\section*{Coverage-dependent surface diffusion from one profile: the Boltzmann--Matano method}

An adsorbate covers one half of a surface and spreads onto the bare half during an anneal. We derive a formula that turns a single coverage profile, recorded after a known time, into the diffusion coefficient at every coverage between those of the two halves. Each question marked \emph{Predict} can be answered from what precedes it, so try it before reading on.

\subsection*{1. Conventions and premises}

The coverage $\theta$ is the number of adsorbed atoms per surface site, quoted in monolayers (ML), and $n_s$ is the constant number of sites per unit area. The laboratory coordinate $X$ runs perpendicular to the edge of the deposit and increases toward the bare side. The edge starts at $X_e$, and $x=X-X_e$ is the distance from it. We do not suppose that $X_e$ is known.

\begin{enumerate}
\item[P1.] The surface is uniform and extends to infinity on both sides. The coverage is a continuum field that does not vary along the edge. The temperature is constant from $t=0$ onward.
\item[P2.] The adsorbate is conserved: for $t>0$ there is no deposition, no desorption and no transfer into the bulk.
\item[P3.] The number of atoms crossing unit length of a line of constant $x$ per unit time, counted toward increasing $x$, is $n_sJ$, with
\begin{equation}
J=-D(\theta)\,\frac{\partial\theta}{\partial x}.
\label{eq:fick}
\end{equation}
This law defines the chemical, or collective, diffusion coefficient $D$. It depends on position and time through the local coverage alone, is continuously differentiable, and has bounds $0<D_{\min}\le D(\theta)\le D_{\max}$ for $0\le\theta\le\theta_0$.
\item[P4.] The initial edge is sharp: $\theta=\theta_0$ for $x<0$ and $\theta=0$ for $x>0$.
\item[P5.] The resulting initial-value problem has a unique solution with values between $0$ and $\theta_0$. It is smooth for $t>0$ and tends to the initial step at each $x\ne0$ as $t\to0$.
\end{enumerate}

\subsection*{2. The equation of motion}

\paragraph{Predict.} Apply conservation to a narrow strip parallel to the edge. Does $D$ end up inside or outside the outer derivative?

\medskip
Per unit length of edge, a strip of width $\Delta x$ holds $n_s\theta\,\Delta x$ atoms. By P2 this number changes at the rate $n_s[J(x)-J(x+\Delta x)]$. Dividing by $n_s\Delta x$ and letting $\Delta x\to0$ gives $\partial\theta/\partial t=-\partial J/\partial x$. With Eq.~\eqref{eq:fick},
\begin{equation}
\frac{\partial\theta}{\partial t}
=\frac{\partial}{\partial x}\left[D(\theta)\,\frac{\partial\theta}{\partial x}\right].
\label{eq:pde}
\end{equation}
The site density has cancelled. The coefficient stays inside the derivative, because it varies with $x$ through $\theta$; taking it outside would lose the term $(dD/d\theta)(\partial\theta/\partial x)^2$.

\subsection*{3. One variable in place of two}

Equation~\eqref{eq:pde} contains a time derivative, whereas a single profile supplies derivatives in space. We need a relation between the two.

\paragraph{Predict.} Stretch all distances by a factor $\lambda>0$. By what factor must time be stretched to leave both the equation and the initial step unchanged?

\medskip
The factor is $\lambda^2$. Define $\theta_\lambda(x,t)=\theta(\lambda x,\lambda^2t)$. The time derivative of $\theta_\lambda$ brings out $\lambda^2$, and each of the two space derivatives brings out $\lambda$, so $\theta_\lambda$ satisfies Eq.~\eqref{eq:pde}. It also satisfies P4, since stretching about $x=0$ leaves the step unchanged. By the uniqueness in P5, $\theta_\lambda=\theta$ for every $\lambda$.

Now choose $\lambda=\sqrt{t_*/t}$, where $t_*$ is a fixed reference time. Then $\theta(x,t)=\theta(x\sqrt{t_*/t},\,t_*)$, which depends on $x$ and $t$ through a single combination, the Boltzmann variable:
\begin{equation}
\theta(x,t)=\Theta(\eta),\qquad \eta=\frac{x}{\sqrt t}.
\label{eq:eta}
\end{equation}
Letting $t\to0$ at fixed $x$ turns the initial step into the boundary conditions $\Theta(-\infty)=\theta_0$ and $\Theta(+\infty)=0$. Two consequences follow. The distance of any chosen coverage from the initial edge is proportional to $\sqrt t$, and the coverage at the initial edge keeps the value $\Theta(0)$ for all $t>0$.

\paragraph{Predict.} Substitute Eq.~\eqref{eq:eta} into Eq.~\eqref{eq:pde}. Which power of $t$ appears on each side, and what numerical factor is left?

\medskip
With a prime for $d/d\eta$, the chain rule gives
\begin{equation}
\frac{\partial\theta}{\partial t}=-\frac{\eta}{2t}\,\Theta',
\qquad
\frac{\partial\theta}{\partial x}=\frac{1}{\sqrt t}\,\Theta'.
\label{eq:chain}
\end{equation}
The right side of Eq.~\eqref{eq:pde} becomes $(D\Theta')'/t$. Both sides carry $1/t$, which cancels and leaves an ordinary differential equation:
\begin{equation}
\left(D\,\Theta'\right)'=-\frac{\eta}{2}\,\Theta'.
\label{eq:ode}
\end{equation}
The factor $-1/2$ is the exponent of $t$ in $\eta=xt^{-1/2}$.

\subsection*{4. The profile is monotonic and its tails decay}

We shall use coverage as the variable of integration and drop a boundary term at infinity. Both steps need a justification.

\paragraph{Predict.} Can the profile have a bump or a flat terrace at some finite $x$? Rewrite Eq.~\eqref{eq:ode} as an equation for the flux to decide.

\medskip
Define the scaled flux $f=-D\Theta'$, so that $J=f/\sqrt t$. Replacing $\Theta'$ by $-f/D$ in Eq.~\eqref{eq:ode} gives $f'=-\eta f/(2D)$. Along the solution, $D$ is a definite function of $\eta$, and this linear equation integrates to
\begin{equation}
f(\eta)=f(0)\exp\left[-\int_0^\eta\frac{s\,ds}{2D(\Theta(s))}\right].
\label{eq:flux}
\end{equation}
The exponential is positive, so $f$ has one sign throughout or vanishes identically. Since $\Theta$ must fall from $\theta_0$ to zero, $f$ is positive and $\Theta'<0$ at every finite $\eta$. There is neither a bump nor a terrace. Each coverage between $0$ and $\theta_0$ occurs at one position, and the inverse function $x(\theta)$ exists at every $t>0$.

For either sign of $\eta$, the integral in Eq.~\eqref{eq:flux} is at least $\eta^2/(4D_{\max})$. Hence
\begin{equation}
0<f(\eta)\le f(0)\exp\left(-\frac{\eta^2}{4D_{\max}}\right).
\label{eq:bound}
\end{equation}
The flux therefore vanishes at both ends. Because $|\Theta'|\le f/D_{\min}$, the slope has a Gaussian bound too. It follows that $\eta\Theta\to0$ on the bare side, that $\eta(\theta_0-\Theta)\to0$ on the covered side, and that the integrals below converge.

\subsection*{5. Solving for the diffusion coefficient}

\paragraph{Predict.} Choose a coverage $\theta_1$ with $0<\theta_1<\theta_0$, located at $\eta_1$. Over what range should Eq.~\eqref{eq:ode} be integrated to isolate $D(\theta_1)$, and what sign results?

\medskip
Integrate from $\eta_1$ to $+\infty$, where the flux vanishes by Eq.~\eqref{eq:bound}. The left side gives
\begin{equation}
\int_{\eta_1}^{\infty}(D\Theta')'\,d\eta=0-D(\theta_1)\,\Theta'(\eta_1).
\end{equation}
On the right side put $\Theta'\,d\eta=d\theta$, as monotonicity permits. The coverage runs from $\theta_1$ down to zero, and reversing these limits changes the sign:
\begin{equation}
-\frac12\int_{\eta_1}^{\infty}\eta\,\Theta'\,d\eta
=-\frac12\int_{\theta_1}^{0}\eta\,d\theta
=\frac12\int_0^{\theta_1}\eta\,d\theta.
\end{equation}
Equating the two sides yields
\begin{equation}
f(\eta_1)=-D(\theta_1)\,\Theta'(\eta_1)=\frac12\int_0^{\theta_1}\eta\,d\theta.
\label{eq:first}
\end{equation}
For a profile recorded at one time $t$, we have $\eta=x/\sqrt t$ and $1/\Theta'=(dx/d\theta)/\sqrt t$. Dividing Eq.~\eqref{eq:first} by $-\Theta'(\eta_1)$ collects two factors $1/\sqrt t$ and gives the Boltzmann--Matano formula:
\begin{equation}
\boxed{\;D(\theta_1)=-\frac{1}{2t}\left(\frac{dx}{d\theta}\right)_{\theta_1}\int_0^{\theta_1}x\,d\theta\;}
\label{eq:bm}
\end{equation}
It holds under P1--P5 for $0<\theta_1<\theta_0$. The values $D(0)$ and $D(\theta_0)$ follow as limits, because $D$ is continuous.

Call the integral the profile area,
\begin{equation}
A(\theta_1)=\int_0^{\theta_1}x\,d\theta=2t\,J(x_1,t),
\label{eq:area}
\end{equation}
where $x_1=x(\theta_1)$ and the second equality is Eq.~\eqref{eq:first} with $f=J\sqrt t$. The area thus measures the flux at $x_1$, and Eq.~\eqref{eq:bm} divides that flux by the negative of the gradient. Since $A>0$ and $dx/d\theta<0$, the extracted coefficient is positive.

\paragraph{Predict.} Does the formula change if the axis is reversed, or if coverage is recorded as a signal proportional to $\theta$?

\medskip
It does not. Reversing the axis changes the signs of both the inverse slope and the area. Multiplying the coverage by a constant divides the inverse slope by that constant and multiplies the area by it. The calibration is still needed to say which coverage each value of $D$ belongs to.

\subsection*{6. Finding the origin}

The area depends on where $x$ is zero, and the recorded profile is a function of $X$.

\paragraph{Predict.} Let $\theta_1$ approach $\theta_0$ in Eq.~\eqref{eq:area}. What condition on the origin emerges?

\medskip
The flux vanishes far into the covered side as well, so
\begin{equation}
\int_0^{\theta_0}x\,d\theta=0.
\label{eq:zero}
\end{equation}
Inserting $x=X-X_e$ expresses the initial edge position through the recorded profile:
\begin{equation}
X_e=X_M,\qquad X_M\equiv\frac{1}{\theta_0}\int_0^{\theta_0}X\,d\theta.
\label{eq:matano}
\end{equation}
The plane $X=X_M$, which cuts the surface in a line, is called the Matano plane.

To see what it balances, take a trial plane $X_a$, where the coverage is $\theta_a$. Integrate by parts on each side of it. The boundary terms vanish at $X_a$ because $X-X_a$ does, and at infinity by the tail bounds of Section~4:
\begin{equation}
\int_0^{\theta_a}(X-X_a)\,d\theta=\int_{X_a}^{\infty}\theta\,dX\equiv G,
\label{eq:gain}
\end{equation}
\begin{equation}
\int_{\theta_a}^{\theta_0}(X-X_a)\,d\theta=-\int_{-\infty}^{X_a}(\theta_0-\theta)\,dX\equiv-L.
\label{eq:loss}
\end{equation}
Relative to a step placed at $X_a$, the numbers $n_sG$ and $n_sL$ count the atoms gained beyond the plane and lost behind it, per unit length of edge. Adding the two equations and using Eq.~\eqref{eq:matano} gives
\begin{equation}
G-L=\theta_0\,(X_M-X_a).
\label{eq:balance}
\end{equation}
Gain equals loss at the Matano plane and at no other. Moreover, evaluating $G$ and $L$ at any one trial plane is enough to locate $X_M$. Equation~\eqref{eq:gain}, with the trial plane placed at the coverage $\theta_1$, also gives the area without inverting the profile:
\begin{equation}
A(\theta_1)=x_1\theta_1+\int_{x_1}^{\infty}\theta\,dx.
\label{eq:parts}
\end{equation}

\paragraph{Predict.} Suppose the origin is mistakenly placed at $X_M+\delta$. Is the relative error in $D$ larger at low or at high coverage?

\medskip
Every $x$ becomes $x-\delta$. The slope is unchanged and the area becomes $A-\delta\,\theta_1$, so the extracted value $\widetilde D$ obeys
\begin{equation}
\frac{\widetilde D(\theta_1)}{D(\theta_1)}=1-\frac{\delta\,\theta_1}{A(\theta_1)}.
\label{eq:error}
\end{equation}
The ratio $A/\theta_1$ is the mean of $x$ over the coverages below $\theta_1$. As $x(\theta)$ decreases, this mean decreases too. It exceeds $x_1$, so it grows without bound as $\theta_1\to0$, and by Eq.~\eqref{eq:zero} it tends to zero as $\theta_1\to\theta_0$. The magnitude of the relative error therefore rises steadily with coverage and diverges at $\theta_0$. For $\delta>0$ the extracted coefficient turns negative sufficiently close to $\theta_0$.

\subsection*{7. A check with constant \boldmath$D$}

Introduce the functions
\begin{equation}
g(z)=\tfrac12\operatorname{erfc}z,\qquad p(z)=\frac{e^{-z^2}}{\sqrt\pi},
\end{equation}
which satisfy $dg/dz=-p$ and $dp/dz=-2zp$. For constant $D$, Eq.~\eqref{eq:flux} makes the slope a Gaussian. Integrating it between the boundary values gives $\theta=\theta_0\,g(z)$, with $z=x/\ell$ and $\ell=2\sqrt{Dt}$.

\paragraph{Predict.} Both the inverse slope and the area vary along this profile. How can their product be constant?

\medskip
One contains $1/p$ and the other contains $p$. At the point $z_1=x_1/\ell$,
\begin{equation}
\frac{dx}{d\theta}=-\frac{\ell}{\theta_0\,p(z_1)},\qquad
A=\ell\theta_0\int_{z_1}^{\infty}z\,p\,dz=\frac{\ell\theta_0}{2}\,p(z_1).
\end{equation}
Equation~\eqref{eq:bm} returns $\ell^2/(4t)=D$ at every coverage, which confirms both its sign and its factor $1/2$.

\subsection*{8. Numerical illustration: Ag spreading on Ge(111)}

Take Ag on Ge(111) as a model system assumed to obey P1--P5, with one monolayer meaning one Ag atom per Ge atom of the top layer. Half of the surface starts at $\theta_0=0.3$~ML and is annealed for $t=300$~s. Assume that the profile is then described, with a curve parameter $z$ running from $-\infty$ to $+\infty$, by
\begin{equation}
\theta=\theta_0\,\frac{(1+k)\,g}{v},\qquad
X=X_0+\ell\left(zv-\frac{k}{2}\,p\right),\qquad v=1+kg.
\label{eq:model}
\end{equation}
The assumed parameters are the width $\ell=20$~$\mu$m, the asymmetry $k=2$ and the offset $X_0=150$~$\mu$m. The numbers that follow belong to this model and are not measured properties of Ag on Ge(111). Setting $k=0$ would recover the profile of Section~7.

\paragraph{Predict.} Differentiate $X$ with respect to $z$ and compare the two tails. At which end is diffusion faster, and by what factor?

\medskip
The terms in $zp$ cancel in the derivative of $X$, and the quotient rule gives the derivative of $\theta$:
\begin{equation}
\frac{dX}{dz}=\ell v,\qquad
\frac{d\theta}{dz}=-\frac{\theta_0(1+k)\,p}{v^2},\qquad
\frac{dX}{d\theta}=-\frac{\ell\,v^3}{\theta_0(1+k)\,p}.
\label{eq:slope}
\end{equation}
The local width $\ell v$ goes from $\ell$ on the bare side to $(1+k)\ell$ on the covered side. Since a constant coefficient is proportional to the squared width, the prediction to test is that $D$ rises by a factor $(1+k)^2$.

To find the area, use the derivative
\begin{equation}
\frac{d}{dz}\left(\frac{p}{v}\right)=-\frac{2p}{v^2}\left(zv-\frac{k}{2}\,p\right).
\end{equation}
It makes the integrand a total derivative, so that
\begin{equation}
\int_0^{\theta_1}(X-X_0)\,d\theta
=\ell\theta_0(1+k)\int_{z_1}^{\infty}\left(zv-\frac{k}{2}\,p\right)\frac{p}{v^2}\,dz
=\frac{\ell\theta_0(1+k)\,p(z_1)}{2\,v(z_1)}.
\label{eq:modelarea}
\end{equation}
This vanishes as $z_1\to-\infty$, that is, as $\theta_1\to\theta_0$. By Eq.~\eqref{eq:matano} the Matano plane is therefore $X_M=X_0$, and Eq.~\eqref{eq:modelarea} is the area $A(\theta_1)$. At this plane the coverage is $0.179$~ML, and numerical integration of Eqs.~\eqref{eq:gain} and \eqref{eq:loss} gives the balanced values $G=2.78$ and $L=2.78$~ML\,$\mu$m.

For a chosen coverage, solving Eq.~\eqref{eq:model} for $g$ gives $g(z_1)=u/(1+k-ku)$, where $u=\theta_1/\theta_0$. At half the initial coverage, $\theta_1=0.15$~ML, the root is $z_1=0.477$. There $x_1=5.32$~$\mu$m, $dx/d\theta=-166.9$~$\mu$m/ML and $A=2.696$~ML\,$\mu$m. Equation~\eqref{eq:bm} gives
\begin{equation}
D=\frac{166.9\times 2.696}{2\times 300}\ \mu\mathrm{m}^2/\mathrm{s}
=0.750\ \mu\mathrm{m}^2/\mathrm{s}.
\end{equation}
The same steps give the other rows of the table. Its last column is Eq.~\eqref{eq:error} for an origin wrongly placed at the half-coverage point, $\delta=5.32$~$\mu$m.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\theta_1$ & $x_1$ & $-dx/d\theta$ & $A$ & $D$ & $\widetilde D/D$\\
(ML) & ($\mu$m) & ($\mu$m/ML) & (ML\,$\mu$m) & ($\mu$m$^2$/s) & \\
\hline
$0.03$ & $25.09$ & $246$ & $0.933$ & $0.383$ & $0.83$\\
$0.09$ & $14.51$ & $149$ & $2.10$ & $0.521$ & $0.77$\\
$0.15$ & $5.32$ & $167$ & $2.70$ & $0.750$ & $0.70$\\
$0.21$ & $-6.97$ & $263$ & $2.67$ & $1.17$ & $0.58$\\
$0.27$ & $-32.83$ & $773$ & $1.62$ & $2.08$ & $0.11$\\
\hline
\end{tabular}
\end{center}

The wrong origin lowers every entry, by 17\% in the first row and by 89\% in the last.

\paragraph{Predict.} Multiply the inverse slope by the area without inserting numbers. Which function $D(\theta)$ lies behind the table?

\medskip
The factors $p$ and $\theta_0(1+k)$ cancel between Eqs.~\eqref{eq:slope} and \eqref{eq:modelarea}, leaving $D=\ell^2v^2/(4t)$. The expression for $g$ in terms of $u$ gives $v=(1+k)/(1+k-ku)$, and hence
\begin{equation}
D(\theta)=D_0\left(1-\frac{k}{1+k}\,\frac{\theta}{\theta_0}\right)^{-2},
\qquad D_0=\frac{\ell^2}{4t}.
\label{eq:result}
\end{equation}
This function is smooth, positive and bounded on $0\le\theta\le\theta_0$, as P3 requires. The model coefficient rises from $D_0=0.333$~$\mu$m$^2$/s at vanishing Ag coverage to $3$~$\mu$m$^2$/s at $0.3$~ML, by the predicted factor $(1+k)^2=9$.

Recovering Eq.~\eqref{eq:result} from the profile depends on placing the origin at the Matano plane. The figure shows this $D(\theta)$ for $k=2$, $\theta_0=0.3$~ML and $D_0=0.333$~$\mu$m$^2$/s, passing through the five tabulated values, together with the $\widetilde D$ of Eq.~\eqref{eq:error} for an origin displaced by $\delta=5.32$~$\mu$m to either side. The error is modest at low coverage and grows rapidly toward $\theta_0$, where the origin displaced toward the bare side even gives a negative coefficient.

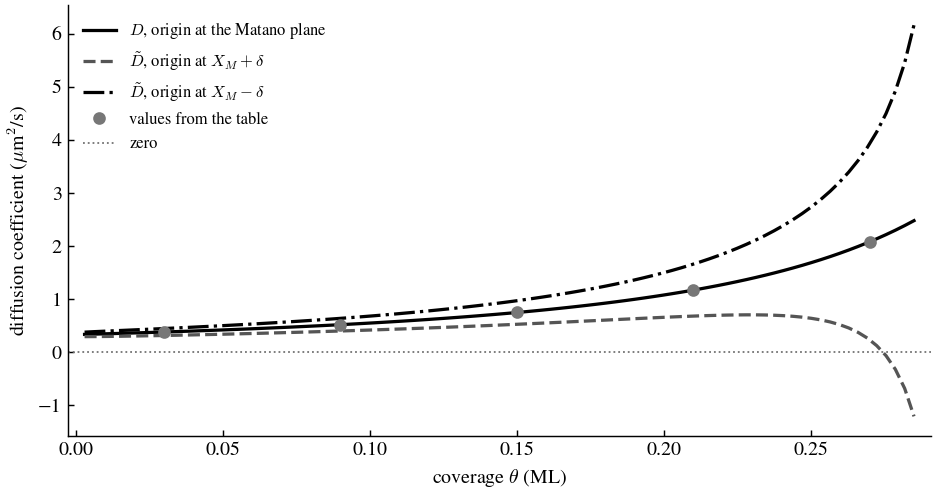

